# Self-duality of the $Z_N$ Villain model and its intermediate phase

A clock variable on each site of a square lattice takes $N$ equally spaced angles. Poisson resummation maps its Villain model at low temperature to the same model at high temperature. If the model has an interval of Gaussian long-distance behaviour that ends where the Gaussian theory becomes unstable, a critical phase lies between an ordered and a disordered phase when $N>4$.

## 1. Model and premises

Site $i$ carries $\theta_i=2\pi n_i/N$ with $n_i\in\{0,\dots,N-1\}$. The coupling is $\beta=J/(k_BT)$, where $J>0$ is independent of temperature. Each nearest-neighbour bond contributes the Villain weight

$$w_\beta(n)=\sum_{m\in\mathbb Z}\exp\left[-\frac{\beta}{2}\left(\frac{2\pi n}{N}-2\pi m\right)^2\right],\qquad n=n_i-n_j ,$$

and the partition function is $Z(\beta)=\sum_{\{n\}}\prod_{\rm bonds}w_\beta(n_i-n_j)$. The lattice has free boundaries, $V$ sites and $E$ bonds.

Sections 2 and 3 use these definitions alone. Sections 4 to 6 add two premises:

- **P1.** There is an interval of $\beta$ in which the long-distance behaviour is that of a Gaussian field with stiffness $K(\beta)$, which is continuous and increasing in $\beta$.
- **P2.** The interval ends where the Gaussian theory loses its stability against vortices or against locking to the $N$ angles.

The stiffness $K$ is the effective coupling at long distance, as distinct from the bare coupling $\beta$.

## 2. Poisson resummation

Poisson's formula states $\sum_m f(m)=\sum_k\int dx\,f(x)e^{-2\pi ikx}$. For the Gaussian $f(x)=\exp[-2\pi^2\beta(x-n/N)^2]$ the integral is elementary. After relabelling $k\to-k$,

$$w_\beta(n)=\frac{1}{\sqrt{2\pi\beta}}\sum_{k\in\mathbb Z}e^{-k^2/(2\beta)}\,e^{2\pi ikn/N}.$$

Each bond now carries an integer current $k$. The sum over $n_i$ gives $N$ if the net current leaving site $i$ is a multiple of $N$, and zero otherwise.

Write $k=p+Nl$ with $p\in\{0,\dots,N-1\}$ and $l\in\mathbb Z$. The constraint involves $p$ alone, so the sum over $l$ can be done bond by bond:

$$\sum_l e^{-(p+Nl)^2/(2\beta)}=\sum_l\exp\left[-\frac{\beta^*}{2}\left(\frac{2\pi p}{N}+2\pi l\right)^2\right]=w_{\beta^*}(p).$$

Matching the coefficients of $(p+Nl)^2$ requires $1/(2\beta)=2\pi^2\beta^*/N^2$, that is

$$\boxed{\beta\beta^*=\frac{N^2}{4\pi^2}}$$

## 3. The dual lattice

Place a variable $h\in\{0,\dots,N-1\}$ on each face, including the outer one. Set $p$ on a bond equal to the difference modulo $N$ of $h$ on its two sides, with a fixed orientation. The currents at every site then sum to zero modulo $N$.

Conversely, if they sum to zero at every site, the sum of $p$ along any closed path of faces vanishes modulo $N$, because it equals the net current leaving the enclosed sites. Hence $h$ exists. It is fixed up to a common shift, so each allowed set of $p$ arises from $N$ sets of $h$. Therefore

$$Z(\beta)=N^{V-1}(2\pi\beta)^{-E/2}\,Z_{\rm dual}(\beta^*).$$

The faces of a square lattice form a square lattice, apart from the boundary. The bond weights are positive and bounded at fixed $\beta$, so the boundary changes $\ln Z$ by an amount proportional to the perimeter. This drops out per site as the lattice grows. With $E/V\to2$, the limit $f=\lim(\ln Z)/V$ obeys

$$f(\beta)=\ln N-\ln(2\pi\beta)+f(\beta^*).$$

The logarithms are smooth for $\beta>0$, so a singularity of $f$ at $\beta$ implies one at $\beta^*$. The fixed point of the map is $\beta_{\rm sd}=N/(2\pi)$. For $N=2$ it gives $w(1)/w(0)=\sqrt2-1$, the critical bond ratio of the square-lattice Ising model in Onsager's solution.

## 4. Two perturbations of the Gaussian theory

The discrete sum over angles can be written as an integral:

$$\frac1N\sum_{n=0}^{N-1}F\left(\frac{2\pi n}{N}\right)=\int_0^{2\pi}\frac{d\theta}{2\pi}\,F(\theta)\sum_{q\in\mathbb Z}e^{iqN\theta}.$$

The terms $q\ne0$ are the **locking** terms. The bond integers $m$ bring in the second perturbation: the sum of $\theta_i-\theta_j-2\pi m$ around a plaquette is $2\pi v$ with integer $v$. A plaquette with $v\neq0$ holds a **vortex**. Without locking and vortices, the long-distance weight is $e^{-S}$ with

$$S=\frac K2\int d^2r\,(\nabla\theta)^2 .$$

**Locking.** The propagator in wave-vector space is $1/(Kk^2)$. With a cutoff $\Lambda\sim1/a$, where $a$ is the lattice spacing, the angular integral gives a Bessel function:

$$\langle[\theta(\mathbf r)-\theta(0)]^2\rangle=\frac{1}{\pi K}\int_0^{\Lambda}\frac{dk}{k}\,[1-J_0(kr)]=\frac{1}{\pi K}\ln\frac ra+\text{const}$$

for $r\gg a$. A Gaussian variable $X$ of zero mean obeys $\langle e^{isX}\rangle=e^{-s^2\langle X^2\rangle/2}$, so

$$\langle e^{is[\theta(\mathbf r)-\theta(0)]}\rangle\propto r^{-s^2/(2\pi K)} .$$

An operator whose correlation falls as $r^{-2x}$ has scaling dimension $x$. Setting $s=1$ gives the spin correlation $r^{-\eta}$, and $s=N$ gives the dimension of the leading locking term:

$$\eta=\frac1{2\pi K},\qquad x_{\rm lock}=\frac{N^2}{4\pi K}.$$

**Vortices.** For a pair $v=\pm1$ at separation $r$, the gradient of $\theta$ is the gradient of $\psi=\ln(r_1/r_2)$ rotated by 90°. Here $r_1$ and $r_2$ are the distances to the two centres, and $\nabla^2\psi=2\pi(\delta_1-\delta_2)$. Partial integration with a core radius $a\ll r$ gives

$$S_{\rm pair}=-\frac K2\,2\pi\left[\ln\frac ar-\ln\frac ra\right]=2\pi K\ln\frac ra .$$

The pair weight is proportional to $r^{-2\pi K}$, hence $x_{\rm vortex}=\pi K$.

**Stability.** Under a change of length scale by a factor $b>1$, the strength of a perturbation of dimension $x$ is multiplied to first order by $b^{2-x}$. It shrinks if $x>2$. Larger $|q|$ or $|v|$ multiply the dimension by $q^2$ or $v^2$, so the leading terms decide:

- vortices are irrelevant for $K>2/\pi$;
- locking is irrelevant for $K<N^2/(8\pi)$.

Both conditions can hold together if and only if $N^2>16$, that is $N>4$.

For $N=6$ the vortex and locking dimensions both exceed 2 between $K=$ 0.637 and $K=$ 1.43, while for $N=4$ the two curves cross exactly at 2 and leave no stable window. The curves are $x_{\rm vortex}$, which does not depend on $N$, and $x_{\rm lock}$ at these two fixed values of $N$, plotted against the stiffness $K$.

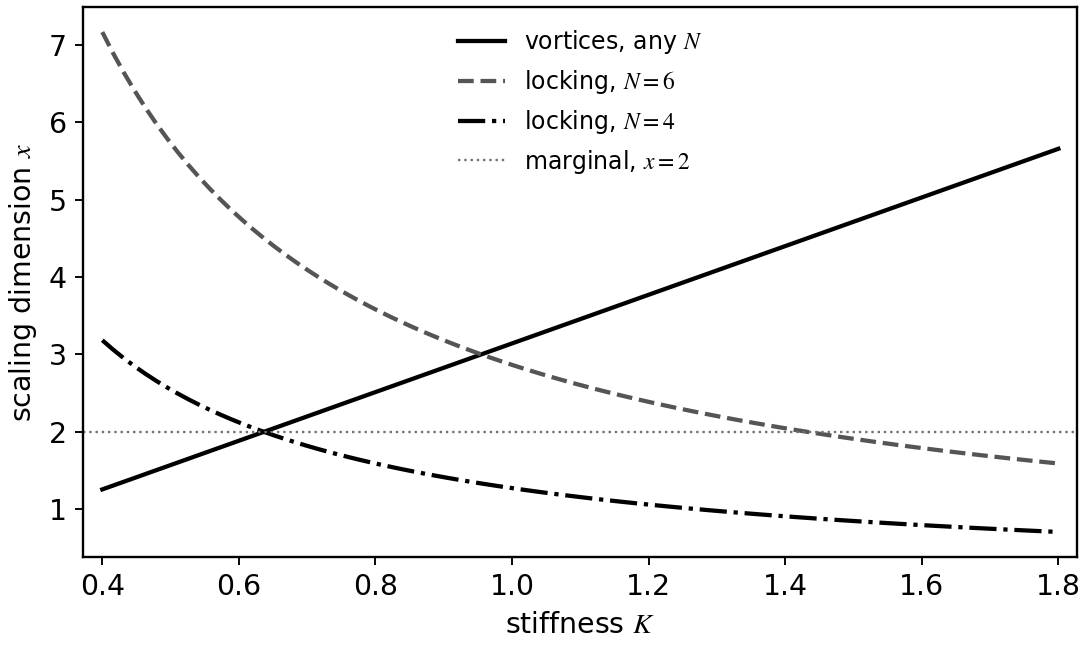

## 5. How duality acts on the stiffness

Subtract a small fixed field $A$ from the angle difference on each bond. The resummation of Section 2 then gives $Z(A)/Z(0)=\langle e^{-i\sum kA}\rangle$, averaged over the integer currents.

In the Gaussian theory the field enters as $\frac K2\int(\nabla\theta-A)^2$. For a divergence-free $A$ that vanishes at the boundary the cross term is zero, so $Z(A)/Z(0)=\exp[-\frac K2\int A^2]$. Comparing second orders in $A$,

$$\left\langle\left(\int k\cdot A\right)^2\right\rangle=K\int A^2 .$$

The same currents are differences of the dual angle $\phi=2\pi h/N$, because $k=(N/2\pi)(\Delta\phi+2\pi l)$. At long distance $k$ is therefore $(N/2\pi)\nabla\phi$ rotated by 90°, and $\phi$ has stiffness $K^*=K(\beta^*)$. Rotating $A$ in the same way turns it into a gradient $\nabla\chi$ of equal length. The Gaussian average is

$$\left(\frac N{2\pi}\right)^2\left\langle\left(\int\nabla\phi\cdot\nabla\chi\right)^2\right\rangle=\frac{N^2}{4\pi^2K^*}\int A^2 .$$

Equating the two results,

$$K(\beta)\,K(\beta^*)=\frac{N^2}{4\pi^2},\qquad \eta(\beta)\,\eta(\beta^*)=\frac1{N^2}.$$

At the self-dual point $K=K^*$, so $K=N/(2\pi)$ and $\eta=1/N$. For $N>4$ this stiffness lies inside the stable window.

## 6. The intermediate phase

As $\beta\to0$ the bond weights, apart from a common factor, become independent of $n$ and the spins are disordered. As $\beta\to\infty$ unequal neighbours are suppressed and the spins align. For $N>4$, premises P1 and P2 place a critical phase between these limits:

| End of the critical phase | Cause | $K$ | $\eta$ |
|---|---|---|---|
| high temperature, $\beta_1$ | vortices | $2/\pi$ | $1/4$ |
| low temperature, $\beta_2$ | locking | $N^2/(8\pi)$ | $4/N^2$ |

The product of the two stiffnesses is $N^2/(4\pi^2)$, so duality exchanges the two ends and $\beta_1\beta_2=N^2/(4\pi^2)$. In terms of temperature,

$$T_1T_2=T_{\rm sd}^2,\qquad T_{\rm sd}=\frac{2\pi J}{Nk_B}.$$

## 7. Illustration: a six-state model for TmMgGaO₄

Assume that a magnetic layer of TmMgGaO₄ is a triangular Ising antiferromagnet with three sublattice magnetisations $m_A,m_B,m_C$. Its order parameter is

$$\Psi=m_A+\omega m_B+\omega^2m_C,\qquad\omega=e^{2\pi i/3}.$$

A translation by one lattice spacing permutes the sublattices cyclically and multiplies $\Psi$ by $\omega$ or $\omega^2$. Reversal of all moments multiplies it by $-1$. Since $-\omega^2=e^{i\pi/3}$, these operations generate rotations by 60°, which gives $N=6$.

Assume further that the layer is divided into cells on a square grid, that the phase of $\Psi$ in each cell takes six values, and that neighbouring cells interact through the Villain weight with an assumed $J=$ 0.2 meV. P1 and P2 are assumed for this model. The numbers below belong to the model.

The self-dual temperature is $T_{\rm sd}=$ 2.43 K, where $\eta=1/6$. To estimate the ends, set $K=\beta$, which drops the renormalisation of the stiffness by vortices and locking:

$$T_1\approx\frac{\pi J}{2k_B},\qquad T_2\approx\frac{8\pi J}{N^2k_B}.$$

The last column gives $10^{-\eta}$, the factor by which the power law $r^{-\eta}$ changes when $r$ grows tenfold.

| Point | $T$ (K) | $\eta$ | $10^{-\eta}$ |
|---|---|---|---|
| upper end, estimate | 3.65 | 1/4 | 0.562 |
| self-dual point | 2.43 | 1/6 | 0.681 |
| lower end, estimate | 1.62 | 1/9 | 0.774 |

The estimated critical phase spans 2.03 K. The two estimates satisfy $T_1T_2=T_{\rm sd}^2$, as duality requires.